Does an electromigration exponent near 2 in a solder bump show that void nucleation controls the life?

I am testing Sn-Cu solder bumps, 100 µm in diameter and 100 µm high, at 10 kA/cm² in a chamber at 400 K. The lifetime model I was given adds a nucleation time and a growth time,

t_f = a(T)/j² + b(T)/j,

so the local Black exponent should fall from 2 to 1 as j rises through j* = a/b. If my lives near this current give n ≈ 2, may I conclude that nucleation takes most of the life? And may I use that n to extrapolate to 5 kA/cm² in the same ambient? I have used the chamber temperature for T throughout.

ANSWER

No, to both. The range "2 to 1" rests on the assumption in your last sentence: that T stays the same when j changes. If the current heats the bump, a third term enters the exponent. In the model bump below, growth takes nearly all of the life, yet heating brings the exponent to about 2.

Conventions: j is the magnitude of the current density, e > 0, tensile stress is positive, and n = −d ln t_f/d ln j at fixed chamber temperature T₀. The bump is modelled as a homogeneous solid with one mobile species. Its material parameters are assumed, so the numbers belong to the model and not to the alloy Sn-Cu.

1. Where the assumption enters

Let x be the distance from the cathode contact into the bump. The electron wind pushes atoms towards the anode with force F = eZρj, where Z is the magnitude of the effective charge number and ρ the resistivity. With diffusivity D, atomic volume Ω and stress σ, the atomic flux is

J = (D/ΩkT)(F + Ω ∂σ/∂x).

Removing atoms raises the tension through an effective modulus B, so ∂σ/∂t = BΩ ∂J/∂x. Hence

∂σ/∂t = κ ∂²σ/∂x², with κ = DBΩ/(kT).

The contact blocks the flux, which fixes ∂σ/∂x = −F/Ω at x = 0. For a half-space that starts without stress, the solution at the contact is

σ(0,t) = (2F/Ω)√(κt/π).

A void nucleates when this reaches a critical stress σ_c:

t_n = πσ_c²Ω²/(4κF²) = a/j², with a = πσ_c²Ω kT/[4DB(eZρ)²].

After that, let the void cover the contact and thicken at the drift velocity DF/(kT), with stress gradients left out of this stage. If the joint opens at void thickness δ,

t_g = δkT/(DF) = b/j, with b = δkT/(D eZρ).

Now differentiate t_f = a/j² + b/j. If a and b are constants,

n₀ = (2a + bj)/(a + bj) = 1 + j*/(j + j*).

This is the step that uses the assumption. Both a and b contain T, and treating them as constants requires dT/dj = 0. A chamber held at T₀ does not ensure that, because the bump sits at T₀ plus whatever rise the current produces.

2. The first correction

Take D = D₀ exp(−E/kT), and let D₀, σ_c, B, Ω, Z, ρ and δ be independent of temperature. Then a and b share the same temperature factor:

a, b ∝ T exp(E/kT).

So j* = a/b does not depend on temperature, and heating multiplies the whole lifetime by one common factor.

For the heating itself, let the bump and its current path have a total resistance R_el, and let a thermal resistance R_th connect them to the chamber. With both constant and the temperature steady,

T = T₀ + ΔT, ΔT = R_th R_el (jA)²,

where A is the cross-section of the bump. Define s = ΔT/T₀ and u = E/(kT₀). The lifetime becomes

t_f(j) = t₀(j) · (1 + s) exp[−us/(1 + s)],

where t₀(j) is the lifetime with the bump held at T₀. Since s ∝ j², we have ds/d ln j = 2s, and differentiation gives

n = n₀ + [2s/(1 + s)]·[u/(1 + s) − 1].

To first order in s the correction is

Δn = 2(u − 1)s = 2(E/kT₀ − 1) ΔT/T₀.

The factor 2 comes from ΔT ∝ j². The E/kT₀ comes from faster diffusion, and the −1 from the factor T in front of the exponential. For E > kT₀ the correction is positive: a larger current shortens the life by pushing harder and also by warming the bump.

The two parts of the exponent change in opposite directions. n₀ falls with j, while Δn grows as j². The sum is therefore not confined to the interval from 1 to 2.

3. How large it is in your bump

First, the exponent without heating. I use these assumed values:

σ_c = 10 MPa
B = 20 GPa
Ω = 0.027 nm³
Z = 10
ρ = 1.2 × 10⁻⁷ Ω m
δ = 1 µm

The ratio of the two stages is

t_n/t_g = j*/j = πσ_c²Ω/(4B eZρj δ) = 0.0055.

D has cancelled. The crossover lies at j* = 55 A/cm², far below your test current, and n₀ = 1.005. At constant temperature this bump would show an exponent of almost 1.

The half-space stands in for a bump of finite height. By the time of nucleation the stress has spread over a length √(κt_n) of 12.4 µm at the test current and 24.9 µm at the lower one. Both are less than a third of the height.

Next, the heating. The current is I = jA = 0.785 A. With an assumed path resistance R_el = 0.1 Ω and an assumed thermal resistance R_th = 150 K/W, the dissipated power is 61.7 mW and

ΔT = 9.25 K.

With an assumed activation energy E = 0.8 eV, u = 23.2. The first correction is then

Δn = 2 × (23.2 − 1) × 9.25/400 = 1.03.

Adding it to n₀ gives n = 2.03. The expression without the expansion in s gives Δn = 0.981 and n = 1.99, so the first-order term is too large by 4.8 %.

That is the trap. Nucleation takes less than a hundredth of the life, yet the exponent is within 1/20 of 2. The excess over 1 comes almost entirely from the temperature.

Does the exponent settle at 2 around the test current, or only pass through it? The plot shows n without the expansion in s, together with n₀, against j for a chamber at 400 K, with R_el = 0.1 Ω, R_th = 150 K/W and the other values above held fixed. With heating, n climbs steadily and crosses 2 close to the test current, while n₀ stays almost at 1 throughout.

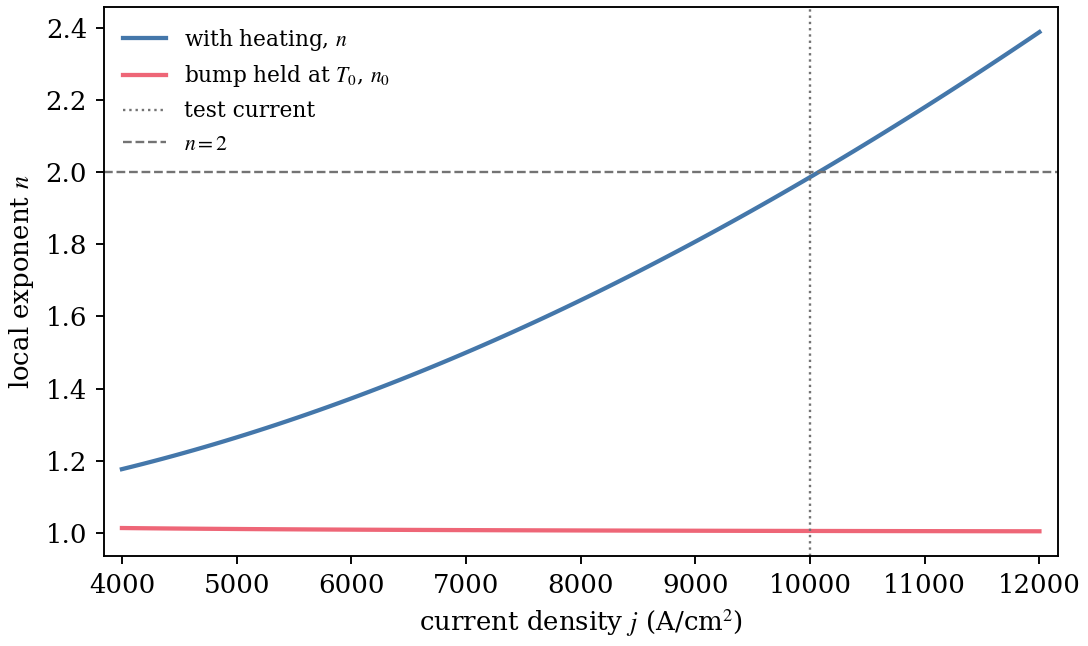

A quick criterion follows by setting Δn = 1:

ΔT₁ = T₀/[2(u − 1)] = 9.01 K.

To first order, a rise of this size at the test current adds a full unit to the exponent.

4. Is it the bump's own heat?

Hardly, in this model. The bump generates ρj² per unit volume. If its two ends are at the same temperature and heat leaves along the axis, the profile is a parabola, and the middle is warmer than the ends by

ρj²h²/(8k_s),

where h is the height and k_s the thermal conductivity. With an assumed k_s = 50 W/(m K) this is 0.030 K, less than a hundredth of ΔT. The rise that matters comes from the current path as a whole, through R_el and R_th. The estimate above gives the bump one temperature and leaves out any thermal gradient imposed on it from outside, together with the atomic flux such a gradient would drive.

5. What it does to the extrapolation

Let j_t be the test current density, j_u the use value, and q = j_t/j_u > 1. Fix n at its local value at j_t and extrapolate with the power law. The ratio of predicted to true life is

M = qⁿ t_f(j_t)/t_f(j_u).

Its logarithm can be written as an integral over ln j:

ln M = ∫ [n(j_t) − n(j)] d ln j, from j_u to j_t.

The sign of the error can be read from this. Without heating, n falls as j rises, the integrand is negative below j_t, and the prediction is too short. For your two currents M₀ = 0.998, which is nearly harmless.

The heating term rises with j, so it contributes with the opposite sign. Inserting Δn ∝ j² gives, to first order in s,

M = M₀ exp{(u − 1)s_t [2 ln q − 1 + 1/q²]},

where s_t is the value of s at the test current. The bracket vanishes at q = 1 and is positive for q > 1. From 10 to 5 kA/cm² the result is

M = 1.38.

Without the expansion in s it is 1.35. The fitted power law therefore promises too long a life. It carries the steep slope of the hot test down to a current where the bump is cooler and the local exponent is smaller: at the use current, n = 1.27 to first order.

6. What to do with your data

Convert every measured life to the same bump temperature before fitting:

t_corr = t_f · T₀ exp(E/kT₀) / [T exp(E/kT)], with T = T₀ + ΔT(j).

Under the premises above t_corr = t₀(j), and the slope of ln t_corr against ln j is −n₀. That exponent can be compared with the range from 2 to 1. Alternatively, lower the chamber temperature at each higher current so that the bump stays at one T. Then a and b really are constants across the test.

The conversion needs a good ΔT. If the ΔT you use is too small by 1 K at the test current, with the error also scaling as j², then to first order in s the fitted exponent stays too high by 2(u − 1)/T₀ per kelvin, which is 0.111 here.

You can also test for heating directly. Change R_th and repeat the measurement at the same currents and chamber temperature. In this model n₀ does not contain R_th, whereas Δn is proportional to it to first order. An exponent that moves with the cooling is reporting temperature as well as the nucleation and growth stages.